## Liquid-drop energy of a metal, from a sphere to a nanovoid

A void inside a metal and a small drop of the same metal both cost surface energy, but their surfaces bend in opposite senses. The derivation below turns that difference into formulas for the cohesive energy, the vacancy energy and the energy of a nanovoid. At each **Predict**, cover the lines that follow and write down your own answer first.

### Premises and conventions

1. The metal has a uniform density $n$ of valence electrons. The density parameter $r_s$ is defined by $\frac{4\pi}{3}r_s^3 n=1$. Each atom supplies $Z$ valence electrons.
2. The bulk energy is $\varepsilon$ per valence electron, with the ionic contribution included. The density, and hence $\varepsilon$, is the same in every configuration compared.
3. The surface is a sharp boundary enclosing the volume $N/n$ for $N$ electrons. Its energy per area $s$ is a smooth function of the two principal curvatures $k_1,k_2$ and does not depend on crystal orientation.
4. Terms in $s$ of second and higher order in the curvatures are dropped, and the resulting form is used down to the size of one atom.
5. Energies of separate surfaces add.
6. Curvature is counted with the unit normal $\hat{\mathbf n}$ pointing out of the metal: $k_1+k_2=\nabla\cdot\hat{\mathbf n}$. A convex drop then has positive curvature.

### Step 1: the energy functional

**Predict:** how many independent coefficients does the linear term of $s(k_1,k_2)$ contain?

One. To first order,
$$s=\sigma+c_1k_1+c_2k_2 .$$
Which principal direction is called "1" is arbitrary, so exchanging $k_1$ and $k_2$ must leave $s$ unchanged. This requires $c_1=c_2$. Call the common value $\gamma/4$, and define the mean curvature by
$$\frac1R=\frac{k_1+k_2}{2}.$$
Then $s=\sigma+\gamma/(2R)$. Integrating over the surface and adding the bulk energy gives
$$E=\varepsilon N+\sigma A+\frac{\gamma}{2}\int\frac{dA}{R}.$$
Here $\sigma$ is the energy per area of a flat surface, and $\gamma$ is an energy per length.

### Step 2: a spherical drop

**Predict:** which powers of $N$ will the two surface terms carry?

The volume condition $\frac{4\pi}{3}R^3=N/n=\frac{4\pi}{3}r_s^3N$ gives
$$R=r_sN^{1/3}.$$
For the drop $\hat{\mathbf n}=\hat{\mathbf r}$, so
$$\nabla\cdot\hat{\mathbf n}=\frac1{r^2}\frac{d}{dr}\left(r^2\right)=\frac2r .$$
At the surface the mean curvature is therefore $1/R$, constant over the sphere. The two surface terms become
$$\sigma A=4\pi R^2\sigma,\qquad \frac{\gamma}{2}\,\frac{4\pi R^2}{R}=2\pi R\gamma .$$
Inserting $R=r_sN^{1/3}$ yields
$$E(N)=\varepsilon N+4\pi r_s^2\sigma N^{2/3}+2\pi r_s\gamma N^{1/3}.$$
The area term scales as $N^{2/3}$ and the curvature term as $N^{1/3}$.

### Step 3: the cohesive energy

The cohesive energy is the energy per atom needed to divide a large piece of metal into separate atoms. By premise 4, a separate atom is represented by a drop with $N=Z$. Its radius is
$$r_0=Z^{1/3}r_s .$$

**Predict:** what remains of the large piece's surface energy, per atom, when the piece contains $M\to\infty$ atoms?

Nothing remains. Dividing $E(MZ)$ by $M$ gives
$$\frac{E(MZ)}{M}=\varepsilon Z+\frac{4\pi r_0^2\sigma}{M^{1/3}}+\frac{2\pi r_0\gamma}{M^{2/3}}\;\longrightarrow\;\varepsilon Z .$$
Subtracting this limit from $E(Z)$ cancels the bulk term:
$$E_{\rm coh}=E(Z)-\varepsilon Z=4\pi r_0^2\sigma+2\pi r_0\gamma .$$

### Step 4: a void in the metal

Take a solid sphere of radius $R_0$. Move $m$ atoms from its interior to its outer surface, leaving a spherical void of radius $r_m$. Each atom occupies the volume $Z/n=\frac{4\pi}{3}r_0^3$, so
$$r_m=m^{1/3}r_0 .$$
The number of electrons is unchanged, and the bulk term $\varepsilon N$ cancels between the initial and final states.

**Predict:** which of the two surface terms changes sign at the void wall?

The curvature term does. Out of the metal now means into the void, so $\hat{\mathbf n}=-\hat{\mathbf r}$ and $\nabla\cdot\hat{\mathbf n}=-2/r$. The mean curvature of the wall is $-1/r_m$, while its area is still positive. The wall energy is
$$4\pi r_m^2\left(\sigma-\frac{\gamma}{2r_m}\right)=4\pi r_m^2\sigma-2\pi r_m\gamma .$$

The outer surface also changes, because the metal volume is conserved. Its new radius $R_1$ satisfies $R_1^3=R_0^3+r_m^3$. Factoring the difference of cubes gives
$$R_1-R_0=\frac{r_m^3}{R_1^2+R_1R_0+R_0^2},\qquad R_1^2-R_0^2=\frac{r_m^3\,(R_1+R_0)}{R_1^2+R_1R_0+R_0^2}.$$
For fixed $r_m$ and $R_0\to\infty$, both expressions tend to zero. The change in outer surface energy, $4\pi\sigma(R_1^2-R_0^2)+2\pi\gamma(R_1-R_0)$, therefore vanishes in this limit. What remains is the wall energy:
$$E_{\rm void}(m)=4\pi r_0^2\sigma\,m^{2/3}-2\pi r_0\gamma\,m^{1/3}.$$
A single vacancy is the case $m=1$:
$$E_{\rm vac}=4\pi r_0^2\sigma-2\pi r_0\gamma .$$

### Step 5: compare atom and vacancy

**Predict:** which combination of $E_{\rm coh}$ and $E_{\rm vac}$ isolates $\gamma$?

The difference isolates $\gamma$, and the sum isolates $\sigma$:
$$E_{\rm coh}-E_{\rm vac}=4\pi r_0\gamma,\qquad E_{\rm coh}+E_{\rm vac}=8\pi r_0^2\sigma .$$
With the ratio of curvature term to area term at atomic size,
$$q=\frac{2\pi r_0\gamma}{4\pi r_0^2\sigma}=\frac{\gamma}{2\sigma r_0},$$
the two energies are related by
$$\frac{E_{\rm vac}}{E_{\rm coh}}=\frac{1-q}{1+q}.$$
For positive $\sigma$ and $\gamma$, a vacancy thus costs less than the cohesive energy. For a void of $m$ vacancies the corresponding ratio is $q\,m^{-1/3}$, so the relative weight of curvature falls as the void grows.

### Step 6: do vacancies gain energy by merging?

Compare $m$ isolated vacancies with one void of the same total volume. The energy released on merging is
$$\Delta=mE_{\rm vac}-E_{\rm void}(m).$$
Put $x=m^{1/3}$ and take out the factor $4\pi r_0^2\sigma$:
$$\Delta=4\pi r_0^2\sigma\left[x^3(1-q)-x^2+qx\right]
=4\pi r_0^2\sigma\,x(x-1)\left[x-q(x+1)\right].$$

**Predict:** what value of $q$ is small enough to make $\Delta$ positive for every $m>1$?

For $\sigma>0$ and $x>1$, the prefactors are positive, so the condition is $q<x/(x+1)$. Since $x/(x+1)>1/2$ for $x>1$, the condition $q<1/2$ is sufficient for every $m>1$.

### Numerical illustration: a nanovoid in a metal line

Consider a model wiring metal with these assumed parameters: $Z=$ 2 valence electrons per atom, $r_s=$ 0.14 nm, $\sigma=$ 0.6 J/m² and $\gamma=$ 0.5 eV/nm. Let 100 vacancies merge into one spherical void, with the outer surface treated in the limit of Step 4.

The atomic radius is $r_0=$ 0.176 nm. The two terms at atomic size are

- area term, $4\pi r_0^2\sigma$: 1.46 eV;
- curvature term, $2\pi r_0\gamma$: 0.554 eV.

**Predict:** which sign gives the atom, and which gives the vacancy?

The plus sign gives the atom and the minus sign the vacancy. The void follows from the formula of Step 4:

| Quantity | Model value |
|---|---|
| Cohesive energy per atom | 2.02 eV |
| Energy of one vacancy | 0.910 eV |
| Radius of the void | 0.819 nm |
| Energy of the void | 29.0 eV |
| Void energy per vacancy | 0.290 eV |

The ratio $q$ is 0.378, which satisfies the sufficient condition $q<1/2$. Merging therefore releases energy, here $\Delta=$ 62.0 eV in total. Curvature lowers the energy of a single vacancy by 37.8 percent of its area term, but that of the nanovoid by 8.15 percent of its area term.

How much does curvature matter to the energy per vacancy as a void grows? The plot shows $E_{\rm void}(m)/m$ and its area term alone against $m$, with $r_0=$ 0.176 nm, $\sigma=$ 0.6 J/m² and $\gamma=$ 0.5 eV/nm held fixed. Curvature takes 0.554 eV off the area term for a single vacancy, but the two curves draw together as both fall with increasing $m$.

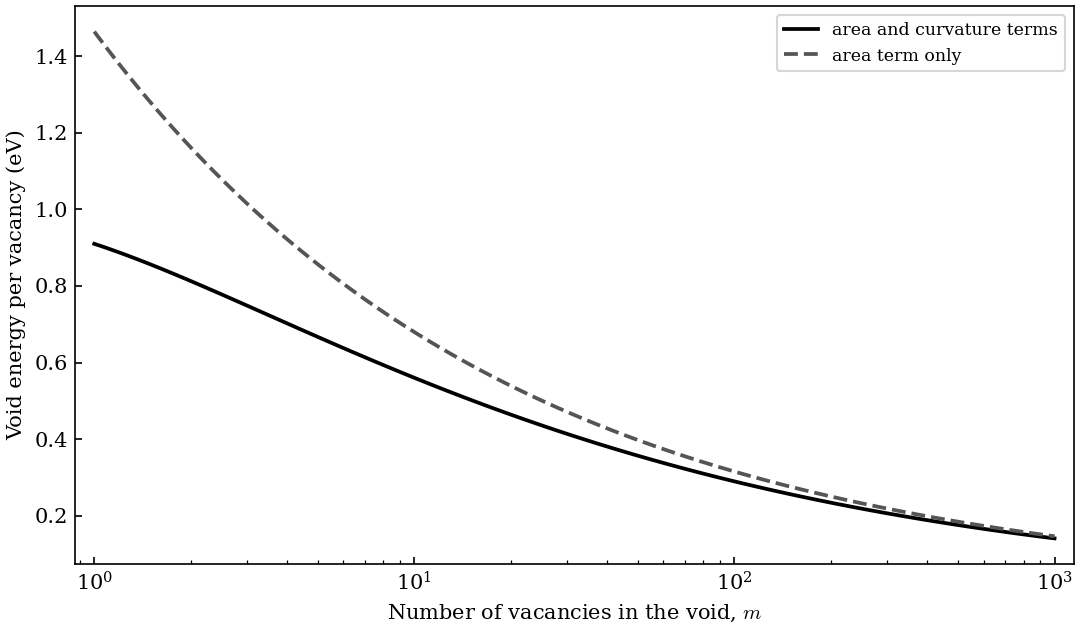

